\section*{Question}

\textbf{How far does an inkjet drop spread when it hits the substrate?}

I want to print transistor electrodes from a PEDOT:PSS ink on a fluorinated surface, and I need the largest diameter $D_{\max}$ that a drop of diameter $D_0$ reaches on impact. How does
\begin{equation*}
\frac{D_{\max}}{D_0}=\sqrt{\frac{\mathrm{We}+12}{3(1-\cos\theta)+4\,\mathrm{We}/\sqrt{\mathrm{Re}}}}
\end{equation*}
follow from an energy balance? I would like to see where the 12, the 3 and the 4 come from, why $\theta$ is the advancing contact angle, and what has been dropped along the way.

\section*{Answer}

The 12 and the 3 follow from the geometry of a sphere and a disc. The 4 follows from three modelling choices for the viscous loss, which are stated below as premises. The advancing angle enters because the drop pays both for new interface and for dragging its contact line outward.

\subsection*{Premises and notation}

\begin{itemize}
\item[P1.] The ink is an incompressible Newtonian liquid of density $\rho$, dynamic viscosity $\mu$ and constant surface tension $\gamma$. The temperature is constant and nothing evaporates. Gravity is left out, and the surrounding gas acts as a uniform pressure.
\item[P2.] The substrate is flat, rigid, impermeable and at rest, and the liquid does not slip on the wetted area.
\item[P3.] Just before contact the drop is a sphere of diameter $D_0$, moving as a whole with speed $V$ along the normal to the substrate.
\item[P4.] The drop stays in one piece. At maximum spread it is a circular disc of diameter $D_{\max}$ and thickness $h$, and all its liquid is at rest. The side area of the disc is left out of the surface energy.
\item[P5.] The contact line moves outward against a constant pinning force $f\ge0$ per unit length.
\end{itemize}

The Weber number, the Reynolds number and the spreading ratio are all based on the initial diameter:
\begin{equation}\label{eq:groups}
\mathrm{We}=\frac{\rho V^2D_0}{\gamma},\qquad
\mathrm{Re}=\frac{\rho VD_0}{\mu},\qquad
\beta=\frac{D_{\max}}{D_0}.
\end{equation}
I write $\nu=\mu/\rho$ for the kinematic viscosity and $A=\pi D_{\max}^2/4$ for the wetted area at maximum spread. Interfacial energies are counted from that of the dry substrate.

The uniform gas pressure does no net work on a constant volume, and the substrate does not move. The initial energy $E_0$ therefore equals the final interfacial energy $E_1$ plus the work $W_{\mathrm{pin}}$ done against pinning and the viscous loss $W_{\mathrm{visc}}$:
\begin{equation}\label{eq:balance}
E_0=E_1+W_{\mathrm{pin}}+W_{\mathrm{visc}}.
\end{equation}
No kinetic energy appears on the right, by P4.

\subsection*{Step 1: the energy before impact}

The sphere has volume $\pi D_0^3/6$ and area $\pi D_0^2$. Adding its kinetic and surface energies gives
\begin{equation}\label{eq:E0}
E_0=\frac{\pi}{12}\rho V^2D_0^3+\pi\gamma D_0^2
=\frac{\pi\gamma D_0^2}{12}\,(\mathrm{We}+12).
\end{equation}
Thus the 12 is the surface energy of the incoming drop in the unit $\pi\gamma D_0^2/12$, the unit in which its kinetic energy equals $\mathrm{We}$.

\subsection*{Step 2: the interfaces and the contact line}

Conservation of volume, $Ah=\pi D_0^3/6$, fixes the thickness of the disc:
\begin{equation}\label{eq:h}
h=\frac{2D_0^3}{3D_{\max}^2}=\frac{2D_0}{3\beta^2}.
\end{equation}
The top face is a liquid--gas interface of area $A$. Under the bottom face, an area $A$ of solid--gas interface with tension $\gamma_{SG}$ has been replaced by solid--liquid interface with tension $\gamma_{SL}$. With the side area left out,
\begin{equation}\label{eq:E1}
E_1=(\gamma+\gamma_{SL}-\gamma_{SG})\,A.
\end{equation}
A contact line of radius $r$ has length $2\pi r$, so advancing it by $dr$ costs the work $2\pi rf\,dr$. The total is
\begin{equation}\label{eq:Wpin}
W_{\mathrm{pin}}=\int_0^{D_{\max}/2}2\pi rf\,dr=fA.
\end{equation}

The advancing angle $\theta$ is the angle, measured through the liquid, at which the contact line is on the point of moving outward. Along the substrate, $\gamma_{SG}$ pulls the line outward, while $\gamma_{SL}$, the component $\gamma\cos\theta$ and the pinning force act inward. Their balance is
\begin{equation}\label{eq:angle}
\gamma\cos\theta=\gamma_{SG}-\gamma_{SL}-f,
\end{equation}
which I take to have a solution with $0<\theta<\pi$. For $f=0$ this is Young's equation for the equilibrium angle.

The sum of \eqref{eq:E1} and \eqref{eq:Wpin} contains the solid tensions and $f$ in the same combination as \eqref{eq:angle}. Hence
\begin{equation}\label{eq:cap}
E_1+W_{\mathrm{pin}}=\gamma A\,(1-\cos\theta)
=\frac{\pi\gamma D_0^2}{12}\;3(1-\cos\theta)\,\beta^2.
\end{equation}
This gives the 3. It also explains the choice of angle: the equilibrium angle would account for $E_1$ and omit $W_{\mathrm{pin}}$.

\subsection*{Step 3: the viscous loss}

Let $z$ be the height above the substrate and $u$ the velocity parallel to it. A Newtonian liquid in the shear flow $u(z)$ dissipates the power $\mu(\partial u/\partial z)^2$ per unit volume. The model identifies $W_{\mathrm{visc}}$ with this shear loss in a boundary layer on the substrate, so it needs a thickness, a duration and an area for that layer.

\textbf{Thickness.} Consider liquid that moves along a plane wall with uniform speed $V$ and is subject to no slip from time $t=0$ on. For this parallel flow without a pressure gradient, the Navier--Stokes equation reduces to $\partial u/\partial t=\nu\,\partial^2u/\partial z^2$. The solution with $u=0$ at the wall and $u\to V$ far from it is
\begin{equation}\label{eq:erf}
u(z,t)=V\operatorname{erf}\!\left(\frac{z}{2\sqrt{\nu t}}\right),
\end{equation}
so the velocity changes over the length $2\sqrt{\nu t}$.

The first modelling choice, C1, is to evaluate this length at the impact time $D_0/V$ and to hold it fixed:
\begin{equation}\label{eq:delta}
\delta=2\sqrt{\frac{\nu D_0}{V}}=\frac{2D_0}{\sqrt{\mathrm{Re}}}.
\end{equation}
As part of C1, the profile is replaced by the ramp $u=Vz/\delta$ for $z<\delta$, with no shear above it. The power dissipated per unit wetted area is then
\begin{equation}\label{eq:q}
q=\int_0^\delta\mu\left(\frac{V}{\delta}\right)^2dz=\frac{\mu V^2}{\delta}.
\end{equation}

\textbf{Duration.} Let liquid pass from the descending drop into the disc with speed $V$ through a circular neck of diameter $d$. Plane sections of the sphere have diameters between $0$ and $D_0$, and the second choice, C2, fixes $d$ at the middle of this range, $d=D_0/2$. The flow rate is then $Q=\pi d^2V/4=\pi D_0^2V/16$. Spreading ends when the whole volume has passed, at the time
\begin{equation}\label{eq:tc}
t_c=\frac{\pi D_0^3/6}{Q}=\frac{8D_0}{3V}.
\end{equation}

\textbf{Area.} The third choice, C3, is to let the loss \eqref{eq:q} act on the full final area $A$ throughout the time $t_c$. This gives
\begin{equation}\label{eq:Wraw}
W_{\mathrm{visc}}=qAt_c
=\frac{\mu V^2\sqrt{\mathrm{Re}}}{2D_0}\cdot\frac{\pi D_{\max}^2}{4}\cdot\frac{8D_0}{3V}
=\frac{\pi}{3}\,\mu V\sqrt{\mathrm{Re}}\;D_{\max}^2.
\end{equation}
By \eqref{eq:groups}, $\mu V=\gamma\,\mathrm{We}/\mathrm{Re}$ and $D_{\max}=\beta D_0$, so
\begin{equation}\label{eq:Wvisc}
W_{\mathrm{visc}}=\frac{\pi\gamma D_0^2}{12}\;\frac{4\,\mathrm{We}}{\sqrt{\mathrm{Re}}}\,\beta^2.
\end{equation}

\subsection*{Step 4: the balance}

Insert \eqref{eq:E0}, \eqref{eq:cap} and \eqref{eq:Wvisc} into \eqref{eq:balance} and cancel the common factor $\pi\gamma D_0^2/12$:
\begin{equation}\label{eq:K}
\mathrm{We}+12=K\beta^2,\qquad
K=3(1-\cos\theta)+\frac{4\,\mathrm{We}}{\sqrt{\mathrm{Re}}}.
\end{equation}
Since $K>0$, there is one positive root:
\begin{equation}\label{eq:result}
\boxed{\;\frac{D_{\max}}{D_0}=\sqrt{\frac{\mathrm{We}+12}{3(1-\cos\theta)+4\,\mathrm{We}/\sqrt{\mathrm{Re}}}}\;}
\end{equation}

The integral \eqref{eq:q} presupposes that the boundary layer fits inside the disc, $\delta\le h$. By \eqref{eq:h} and \eqref{eq:delta} this means $3\beta^2\le\sqrt{\mathrm{Re}}$, or $3(\mathrm{We}+12)\le K\sqrt{\mathrm{Re}}$. Substituting $K$ turns it into a condition on the inputs:
\begin{equation}\label{eq:valid}
\mathrm{We}+3(1-\cos\theta)\sqrt{\mathrm{Re}}\;\ge\;36.
\end{equation}
The derivation of \eqref{eq:result} uses P1--P5, the neglect of all dissipation outside the boundary layer, C1--C3 and this inequality. Since the drop starts with the diameter $D_0$, reading $D_{\max}$ as its largest diameter also requires $\beta\ge1$, which by \eqref{eq:K} means $\mathrm{We}+12\ge K$.

\subsection*{Consequences}

Dividing \eqref{eq:Wvisc} by \eqref{eq:E0} and using \eqref{eq:K} gives the share of the initial energy lost to viscosity,
\begin{equation}\label{eq:w}
w=\frac{W_{\mathrm{visc}}}{E_0}=\frac{4\,\mathrm{We}}{K\sqrt{\mathrm{Re}}}.
\end{equation}
In terms of $w$, the result is a weighted mean:
\begin{equation}\label{eq:mean}
\beta^2=w\,\frac{\sqrt{\mathrm{Re}}}{4}+(1-w)\,\frac{4}{1-\cos\theta}.
\end{equation}
For $\mathrm{We}\to\infty$ at fixed $\mathrm{Re}$, $w\to1$ and $\beta\to\mathrm{Re}^{1/4}/2$, which depends on neither the surface tension nor the substrate. For $\mathrm{Re}\to\infty$ at fixed $\mathrm{We}$, \eqref{eq:result} gives $\beta^2\to(\mathrm{We}+12)/[3(1-\cos\theta)]$.

The term $3(1-\cos\theta)$ rises from $0$ to $6$ as $\theta$ goes from $0$ to $\pi$. A larger advancing angle therefore reduces the spread, within the bounds
\begin{equation}\label{eq:bounds}
\frac{\mathrm{We}+12}{6+4\,\mathrm{We}/\sqrt{\mathrm{Re}}}<\beta^2<\frac{\mathrm{We}+12}{4\,\mathrm{We}/\sqrt{\mathrm{Re}}}.
\end{equation}

\subsection*{How the 4 depends on the modelling choices}

Repeat Step 3 with a thickness $aD_0/\sqrt{\mathrm{Re}}$, a duration $bD_0/V$ and a time-averaged area $sA$. The loss is proportional to duration times area over thickness, and the 4 in \eqref{eq:result} becomes
\begin{equation}\label{eq:C}
C=\frac{3bs}{a}.
\end{equation}
The choices C1--C3 are $a=2$, $b=8/3$ and $s=1$. A disc that fills at constant thickness and constant flow rate has the area $At/t_c$ at time $t$, so replacing C3 by this law gives $s=1/2$ and $C=2$.

Alternatively, keep C2 and C3 and use the time-dependent profile \eqref{eq:erf}, integrated over all $z>0$, in place of the ramp. Its gradient is $V(\pi\nu t)^{-1/2}\exp(-z^2/4\nu t)$, and the energy lost per unit area is
\begin{equation}\label{eq:erfloss}
\int_0^{t_c}\frac{\mu V^2}{\sqrt{2\pi\nu t}}\,dt
=\mu V^2\sqrt{\frac{2t_c}{\pi\nu}}
=\sqrt{\frac{3}{\pi}}\;qt_c.
\end{equation}
The coefficient then becomes $C=4\sqrt{3/\pi}=3.91$.

The response of the spread to a change in the coefficient follows by differentiating $\ln\beta=\tfrac12\ln(\mathrm{We}+12)-\tfrac12\ln K$ at $C=4$:
\begin{equation}\label{eq:sens}
\frac{\partial\ln\beta}{\partial\ln C}=-\frac{w}{2}.
\end{equation}

\subsection*{What leaving out the side area does}

By \eqref{eq:h}, the side of a disc with spreading ratio $\beta_s$ has the area $2\pi D_0^2/(3\beta_s)$. Its surface energy is $8/\beta_s$ in the unit $\pi\gamma D_0^2/12$, so restoring it changes \eqref{eq:K} into
\begin{equation}\label{eq:side}
\mathrm{We}+12=K\beta_s^2+\frac{8}{\beta_s}.
\end{equation}
Put $\beta_s=x\beta$, with $\beta$ from \eqref{eq:result}. Dividing by $\mathrm{We}+12$ and multiplying by $x$ gives
\begin{equation}\label{eq:cubic}
x^3-x+\varepsilon=0,\qquad \varepsilon=\frac{8}{(\mathrm{We}+12)\,\beta}.
\end{equation}
The substitution $x=(2/\sqrt3)\cos\varphi$ turns this into $\cos3\varphi=-3\sqrt3\,\varepsilon/2$. For $\varepsilon\le2/(3\sqrt3)$, the root that tends to 1 as $\varepsilon\to0$ is
\begin{equation}\label{eq:x}
x=\frac{2}{\sqrt3}\cos\!\left[\frac13\arccos\!\left(-\frac{3\sqrt3}{2}\,\varepsilon\right)\right]
=1-\frac{\varepsilon}{2}+O(\varepsilon^2).
\end{equation}
The side area thus reduces the diameter. To first order the relative reduction is $\varepsilon/2$, where $\varepsilon$ is the ratio of the side energy of the disc in \eqref{eq:result} to $E_0$.

\subsection*{Numerical illustration: PEDOT:PSS on a fluorinated surface}

Take a drop with $D_0=50$~$\mu$m arriving at $V=8$~m/s. Represent the PEDOT:PSS ink by a Newtonian model liquid with the assumed values $\rho=1000$~kg/m$^3$, $\mu=0.004$~Pa\,s and $\gamma=0.05$~N/m. Represent the fluorinated surface by an assumed advancing angle $\theta=110^\circ$. The results below belong to this model system.

Equation \eqref{eq:groups} gives $\mathrm{We}=64$ and $\mathrm{Re}=100$. The two terms of $K$ are $3(1-\cos\theta)=4.03$ and $4\,\mathrm{We}/\sqrt{\mathrm{Re}}=25.6$, so \eqref{eq:result} yields
\begin{equation}\label{eq:number}
\beta=1.60,\qquad D_{\max}=80.1\ \mu\mathrm{m}.
\end{equation}
This diameter is reached after $t_c=16.7$~$\mu$s. The disc is then $h=13.0$~$\mu$m thick and contains a boundary layer with $\delta=10$~$\mu$m. Accordingly the left side of \eqref{eq:valid} is 104, which exceeds 36.

The drop arrives with 2.09~nJ of kinetic energy and 0.393~nJ of surface energy. At maximum spread, the interfaces and the pinning work account for 0.338~nJ and viscosity for 2.15~nJ. Viscosity takes the larger part, 86.4\,\% of the total, and by \eqref{eq:sens} a small relative increase in $C$ lowers $D_{\max}$ by 0.432 times that relative amount.

For the side area, $\varepsilon=0.0657$. Equation \eqref{eq:x} then gives a diameter of 77.3~$\mu$m, which is 3.5\,\% below \eqref{eq:number}.

With the other inputs fixed, the bounds \eqref{eq:bounds} confine $D_{\max}$ to between 77.5~$\mu$m and 86.2~$\mu$m for any advancing angle. At the assumed angle, \eqref{eq:result} implies that the wetted circles of two such drops, aimed at the source and drain positions, stay apart during spreading if their centres are more than 80.1~$\mu$m apart.

The balance of Step 4 gives the diameter \eqref{eq:result}, plotted here against the impact speed for the same model liquid with $D_0=50$~$\mu$m and $\theta=110^\circ$, together with the bounds \eqref{eq:bounds} and the diameter corrected for the side area by \eqref{eq:x}. The condition \eqref{eq:valid} holds over the whole range shown. As the speed rises, the drop spreads further and the four curves draw together: viscosity takes a growing share of the energy, so the advancing angle and the side area matter most for slow drops.

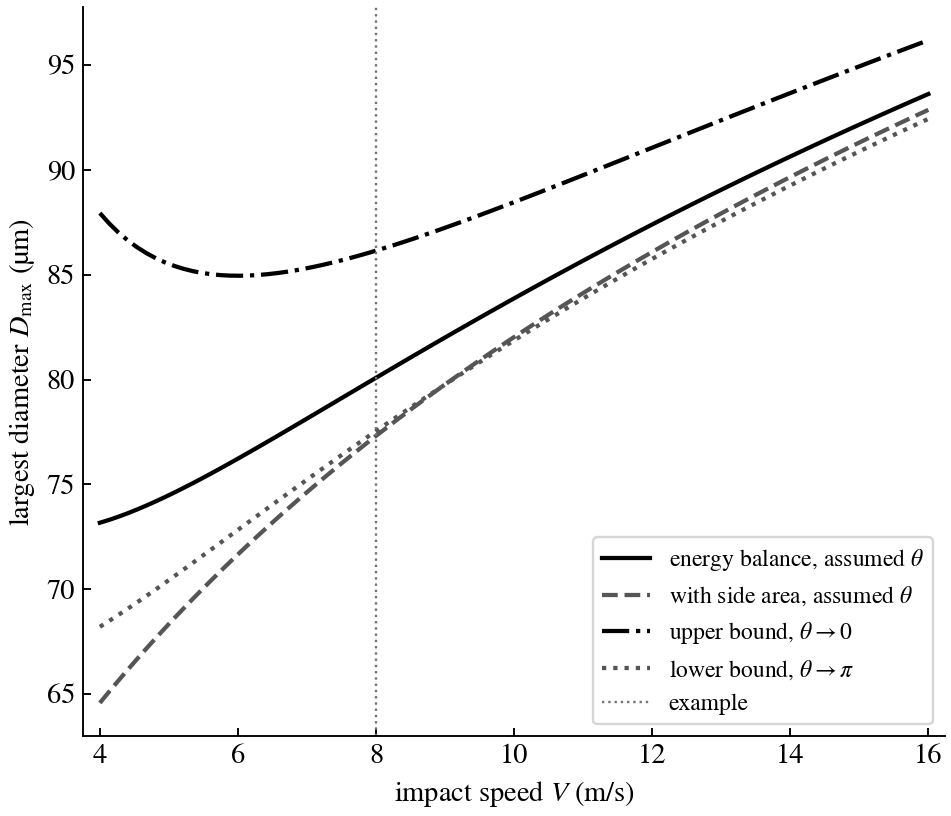

